# Wulff–Kaischew shape and barrier of a faceted nucleus

## Statement

A crystalline nucleus is bounded by flat faces $i$ with outward unit normals $\mathbf n_i$, areas $A_i$ and surface free energies $\gamma_i$ per area. Let $\Delta g>0$ be the free energy released per volume of crystal formed. The reversible work of forming a nucleus $K$ of volume $V$ is

$$W(K)=\sum_i\gamma_iA_i-\Delta g\,V. \tag{1}$$

The **Wulff body** is the set

$$B=\{\mathbf x:\ \mathbf n_i\cdot\mathbf x\le\gamma_i\ \text{for all } i\},\qquad V_W=\text{volume of }B. \tag{2}$$

Its coordinates are energies per area, so $V_W$ has the unit (J/m²)³.

**Free nucleus.** The critical nucleus is a scaled copy of $B$. It contains a point, the Wulff point, from which every face present has the distance

$$h_i=\frac{2\gamma_i}{\Delta g}. \tag{3}$$

The barrier is

$$W^*=\frac13\sum_i\gamma_iA_i=\frac12\,\Delta g\,V^*=\frac{4V_W}{\Delta g^2}, \tag{4}$$

where the areas and the volume $V^*$ are those of the critical nucleus.

**Nucleus on a flat substrate.** Let the crystal face that would lie parallel to the substrate have the free surface energy $\gamma_A$, and let $\beta$ be the adhesion energy per area. The critical nucleus is the free one, truncated by the substrate plane at the signed distance

$$h_s=\frac{2(\gamma_A-\beta)}{\Delta g} \tag{5}$$

from the Wulff point. The distance is positive when the Wulff point lies above the substrate plane and negative when it lies below. With $V_S$ the volume of the Wulff body truncated at $\gamma_A-\beta$,

$$W_S^*=\frac{4V_S}{\Delta g^2},\qquad \frac{W_S^*}{W^*}=\frac{V_S}{V_W}. \tag{6}$$

## Premises and conventions

1. The admitted nuclei are convex polyhedra whose face normals belong to a fixed finite set. A face of this set may have zero area. The set and the $\gamma_i$ are such that $B$ is bounded and has a nonempty interior.
2. Each $\gamma_i$ is a constant. Edges, corners and the contact line carry no energy of their own.
3. Temperature and the state of the mother phase are fixed, and the nucleus is unstrained, so $\Delta g$ is a constant. For a crystal of one component, $\Delta g=\Delta\mu/\Omega$, where $\Delta\mu$ is the drop in chemical potential per atom on joining the bulk crystal and $\Omega$ is the volume per atom.
4. The substrate is flat and rigid. Its outward normal is $\mathbf e_z$, so the contact face of the crystal has the normal $-\mathbf e_z$.
5. The face with normal $-\mathbf e_z$ is present on the free Wulff body. With $z_t$ the largest $z$ in that body, $0<\beta<\gamma_A+z_t$.

The sum of two bodies is $K+\varepsilon B=\{\mathbf x+\varepsilon\mathbf y:\mathbf x\in K,\ \mathbf y\in B\}$. Here $\varepsilon$ has the unit of length divided by energy per area. Two bodies are called homothetic if one is a scaled and shifted copy of the other.

## Proof

### Step 1: the contact face enters as an ordinary face

Let $\gamma_{\rm sub}$ be the energy per area of the bare substrate and $\gamma_{\rm int}$ that of the interface. The adhesion energy is the work per area needed to separate the interface into two free surfaces:

$$\beta=\gamma_A+\gamma_{\rm sub}-\gamma_{\rm int}.$$

Covering an area $A_s$ creates interface and removes bare substrate. The cost is

$$(\gamma_{\rm int}-\gamma_{\rm sub})A_s=(\gamma_A-\beta)A_s.$$

Equation (1) therefore holds for a supported nucleus if the contact face is given the coefficient $\gamma_s=\gamma_A-\beta$. This coefficient may be negative, which the next step accommodates.

### Step 2: freedom of origin

The face vectors of a closed polyhedron satisfy $\sum_iA_i\mathbf n_i=0$. For any fixed vector $\mathbf t$, the replacement $\gamma_i\to\gamma_i+\mathbf n_i\cdot\mathbf t$ thus leaves the surface term

$$F(K)=\sum_i\gamma_iA_i$$

unchanged. By definition (2), the same replacement shifts $B$ by $\mathbf t$ and preserves its volume. Since $B$ has an interior, $\mathbf t$ can be chosen so that the origin lies inside $B$. All coefficients are then positive. Step 3 uses this choice, and the shift can be undone afterwards.

### Step 3: a lower bound on the surface energy

Let $h_B(\mathbf n)=\max_{\mathbf x\in B}\mathbf n\cdot\mathbf x$. From (2), $h_B(\mathbf n_i)\le\gamma_i$, with equality for every face present on $B$.

For small $\varepsilon>0$, the body $K+\varepsilon B$ exceeds $K$ by a layer on each face. To see its thickness, take a point $\mathbf b_i$ of $B$ at which $\mathbf n_i\cdot\mathbf x$ is largest. Shifting face $i$ along $\varepsilon\mathbf b_i$ sweeps a prism of volume $\varepsilon h_B(\mathbf n_i)A_i$ inside $K+\varepsilon B$, and no point of $K+\varepsilon B$ lies farther out along $\mathbf n_i$ than the end of this prism. Overlaps and gaps between prisms lie within a distance proportional to $\varepsilon$ of the edges, so their volume is of order $\varepsilon^2$. Hence

$$\left.\frac{d}{d\varepsilon}V(K+\varepsilon B)\right|_{\varepsilon=0^+}=\sum_ih_B(\mathbf n_i)A_i. \tag{7}$$

The Brunn–Minkowski theorem for convex bodies with interior states

$$V(K+\varepsilon B)^{1/3}\ge V(K)^{1/3}+\varepsilon V_W^{1/3}, \tag{8}$$

with equality at some $\varepsilon>0$ if and only if $K$ and $B$ are homothetic. Both sides agree at $\varepsilon=0$, so the slope of the left side there is at least that of the right side. With (7),

$$\frac{1}{3V^{2/3}}\sum_ih_B(\mathbf n_i)A_i\ge V_W^{1/3}.$$

Since $\gamma_i\ge h_B(\mathbf n_i)$,

$$F(K)\ge\sum_ih_B(\mathbf n_i)A_i\ge3V_W^{1/3}V^{2/3}. \tag{9}$$

### Step 4: when the bound is reached

*Scaled Wulff bodies reach it.* Take $K=\lambda B$ with $\lambda>0$. Its faces lie at $h_i=\lambda\gamma_i$. Dividing the polyhedron into pyramids with their apex at the origin gives

$$V=\frac13\sum_ih_iA_i. \tag{10}$$

Therefore $F=3V/\lambda$. As $V=\lambda^3V_W$, this is $F=3\lambda^2V_W$, which equals the right side of (9).

*No other shape reaches it.* Define $\varphi(\varepsilon)=V(K+\varepsilon B)^{1/3}$. For convex $K$ and $B$ and $0\le t\le1$,

$$K+[(1-t)\varepsilon_1+t\varepsilon_2]B=(1-t)(K+\varepsilon_1B)+t(K+\varepsilon_2B).$$

The Brunn–Minkowski theorem applied to the right side shows that $\varphi$ is concave. Its graph thus lies on or below its tangent at $\varepsilon=0$. If $F(K)$ equals the bound in (9), the slope of this tangent is $V_W^{1/3}$, and so

$$\varphi(\varepsilon)\le V(K)^{1/3}+\varepsilon V_W^{1/3}.$$

Together with (8) this forces equality in (8), and $K$ is homothetic to $B$.

At fixed volume, the shape of least surface energy is therefore the scaled Wulff body, and it is unique up to a shift.

### Step 5: critical size and barrier

Write the volume of an arbitrary admitted nucleus as $V=\lambda^3V_W$. Equations (1) and (9) give

$$W(K)\ge w(\lambda)=V_W\left(3\lambda^2-\Delta g\,\lambda^3\right), \tag{11}$$

with equality for $K=\lambda B$. The derivative is

$$w'(\lambda)=3V_W\lambda\,(2-\Delta g\,\lambda).$$

It is positive for $0<\lambda<2/\Delta g$ and negative beyond. Hence $w$ has its maximum at

$$\lambda^*=\frac{2}{\Delta g},\qquad w(\lambda^*)=V_W\left(\frac{12}{\Delta g^2}-\frac{8}{\Delta g^2}\right)=\frac{4V_W}{\Delta g^2}. \tag{12}$$

This maximum is the barrier, for two reasons:

- A continuous growth path from zero volume to a volume above $V^*=\lambda^{*3}V_W$ passes through $V^*$. There, by (11), its work is at least $w(\lambda^*)$.
- The path through the bodies $\lambda B$ has $w(\lambda^*)$ as its highest work.

The lowest possible maximum along a growth path is thus $W^*=4V_W/\Delta g^2$. It is attained by $K=\lambda^*B$, whose faces lie at $h_i=\lambda^*\gamma_i=2\gamma_i/\Delta g$. This proves (3) and the last form in (4).

### Step 6: the other forms of the barrier

For the critical nucleus, inserting (3) into (10) gives

$$V^*=\frac{2}{3\Delta g}\sum_i\gamma_iA_i,\qquad\text{so}\qquad \Delta g\,V^*=\frac23\sum_i\gamma_iA_i.$$

Subtracting this from the surface term leaves $W^*=\frac13\sum_i\gamma_iA_i$, which is also $\frac12\Delta g\,V^*$. For a supported nucleus the sum includes the contact term $(\gamma_A-\beta)A_s$.

### Step 7: truncation by the substrate

By Step 1, the supported nucleus has its own Wulff body $B_S$. It follows from (2) when the condition $-z\le\gamma_A$ is replaced by

$$-z\le\gamma_A-\beta. \tag{13}$$

Because $\beta>0$, condition (13) implies the one it replaces. Hence $B_S$ is the free Wulff body with everything below the plane $z=-(\gamma_A-\beta)$ cut away. By premise 5 this plane lies below the top $z_t$, so $B_S$ has an interior and Steps 2 to 6 apply to it. Scaling by $\lambda^*=2/\Delta g$ gives (5), and (12) with $V_S$ in place of $V_W$ gives (6).

The scale $\lambda^*$ does not contain $\beta$. At equal $\Delta g$, the faces that the supported nucleus shares with the free one therefore keep their distances from the Wulff point. The cut removes a positive volume, since the lower face is present on the free body, so $W_S^*<W^*$. $\blacksquare$

## Special case: the cube

Let the six cube faces have the same energy $\gamma$, with one of them parallel to the substrate. The free Wulff body has the edge $2\gamma$, hence $V_W=8\gamma^3$ and

$$W^*=\frac{32\gamma^3}{\Delta g^2}.$$

On the substrate the body extends from $z=-(\gamma-\beta)$ to $z=\gamma$. Its volume is $V_S=4\gamma^2(2\gamma-\beta)$, and

$$W_S^*=\frac{16\gamma^2(2\gamma-\beta)}{\Delta g^2},\qquad\frac{W_S^*}{W^*}=1-\frac{\beta}{2\gamma}.$$

The critical cuboid has the base edge $4\gamma/\Delta g$ and the height $2(2\gamma-\beta)/\Delta g$. Both the height and the barrier tend to zero as $\beta\to2\gamma$.

## Island bounded by {001} and {111} faces

Let a cubic crystal have the energies $\gamma_{001}$ and $\gamma_{111}$, with a (001) plane parallel to the substrate. Set

$$a=\sqrt3\,\gamma_{111},\qquad b=a-\gamma_{001},\qquad s=\gamma_{001}-\beta,$$

and assume $0<b\le s<\gamma_{001}$.

The eight {111} conditions combine to $|x|+|y|+|z|\le a$. This is an octahedron of volume $\frac43a^3$ with its vertices at distance $a$ from the centre. A {001} plane at distance $d$ from the centre cuts off a pyramid of height $a-d$ and base area $2(a-d)^2$, hence of volume $\frac23(a-d)^3$.

In the free body six such pyramids with $d=\gamma_{001}$ are removed. In the supported body five of them are removed, and the lower one is replaced by a pyramid with $d=s$. A side pyramid extends vertically over $|z|\le b$. Since $b\le s<\gamma_{001}$, the removed pyramids share no volume. Therefore

$$V_W=\frac43a^3-4b^3,\qquad V_S=\frac43a^3-\frac{10}{3}b^3-\frac23(a-s)^3. \tag{14}$$

A complete octahedron face is an equilateral triangle of side $\sqrt2\,a$ and area $\frac{\sqrt3}{2}a^2$. Each cut of depth $d'$ at a vertex removes the area $\frac{\sqrt3}{2}d'^2$ from each of the four faces meeting there. The upper four faces lose three corners of depth $b$. The lower four lose two corners of depth $b$ and one of depth $a-s$. The areas of the critical island are thus

$$A_{001}=10\,b^2\lambda^{*2},\qquad A_{111}=2\sqrt3\left[2a^2-5b^2-(a-s)^2\right]\lambda^{*2},\qquad A_s=2(a-s)^2\lambda^{*2}, \tag{15}$$

where $A_{001}$ counts the top and the four side faces.

## Numerical illustration: model of a palladium island on MgO(001)

The model island is a face-centred cubic metal with its (001) plane on the oxide surface. All parameters are assumed, so the results belong to the model:

- surface energies $\gamma_{001}=$ 2.0 J/m² and $\gamma_{111}=$ 1.7 J/m²
- adhesion energy $\beta=$ 1.0 J/m²
- chemical potential drop $\Delta\mu=$ 0.5 eV per atom
- atomic volume $\Omega=$ 0.015 nm³

**Driving force.** $\Delta g=\Delta\mu/\Omega=$ 5.34 × 10⁹ J/m³, and $\lambda^*=2/\Delta g=$ 3.74 × 10⁻¹⁰ m³/J.

**Wulff body.** The auxiliary lengths are $a=$ 2.94 J/m², $b=$ 0.944 J/m² and $s=$ 1.00 J/m². They satisfy $0<b\le s<\gamma_{001}$, so (14) applies:

$$V_W=\tfrac43a^3-4b^3,\qquad V_S=V_W+\tfrac23\left[b^3-(a-s)^3\right].$$

The values are $V_W=$ 30.7 (J/m²)³ and $V_S=$ 26.3 (J/m²)³.

**Shape.** Equations (3), (5) and (15) give the critical island:

| Face | Energy coefficient (J/m²) | Distance from Wulff point (nm) | Total area (nm²) |
|---|---|---|---|
| {001}, top and sides | 2.0 | 0.749 | 1.25 |
| {111} | 1.7 | 0.637 | 4.42 |
| contact with oxide | 1.00 | 0.374 | 1.06 |

The Wulff point lies above the contact plane because $\beta<\gamma_{001}$. The island is $h_{001}+h_s=$ 1.12 nm high and $2h_{001}=$ 1.50 nm wide between opposite side faces. It contains $V_S^*/\Omega=$ 92.2 atoms, where $V_S^*=\lambda^{*3}V_S$.

**Barrier.** For the supported island,

$$W_S^*=\frac{4V_S}{\Delta g^2},$$

which is 23.0 eV. The sum over the table, $\frac13\left(\gamma_{001}A_{001}+\gamma_{111}A_{111}+sA_s\right)$, gives the same 23.0 eV. The free nucleus at the same $\Delta g$ has the barrier $W^*=$ 26.8 eV. The substrate thus multiplies the barrier of this model by $V_S/V_W=$ 0.858.

The barrier ratio of the island falls most steeply at $\beta=\gamma_{001}$, where the substrate plane halves the Wulff body, while that of a cube with $\gamma=\gamma_{001}$ falls linearly; weak adhesion therefore lowers the island's barrier by a smaller fraction than the cube's. Plotted is $W_S^*/W^*=V_S/V_W$ against $\beta$ at fixed $\gamma_{001}=$ 2.0 J/m² and $\gamma_{111}=$ 1.7 J/m², with the vertical line at the adhesion energy of the model island. Where $s<b$ and (14) no longer applies, $V_S$ is still the volume of the Wulff body truncated according to (13).

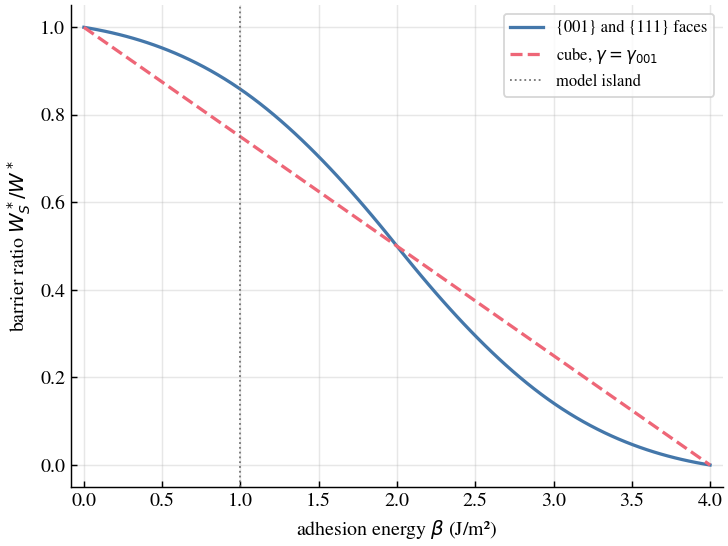

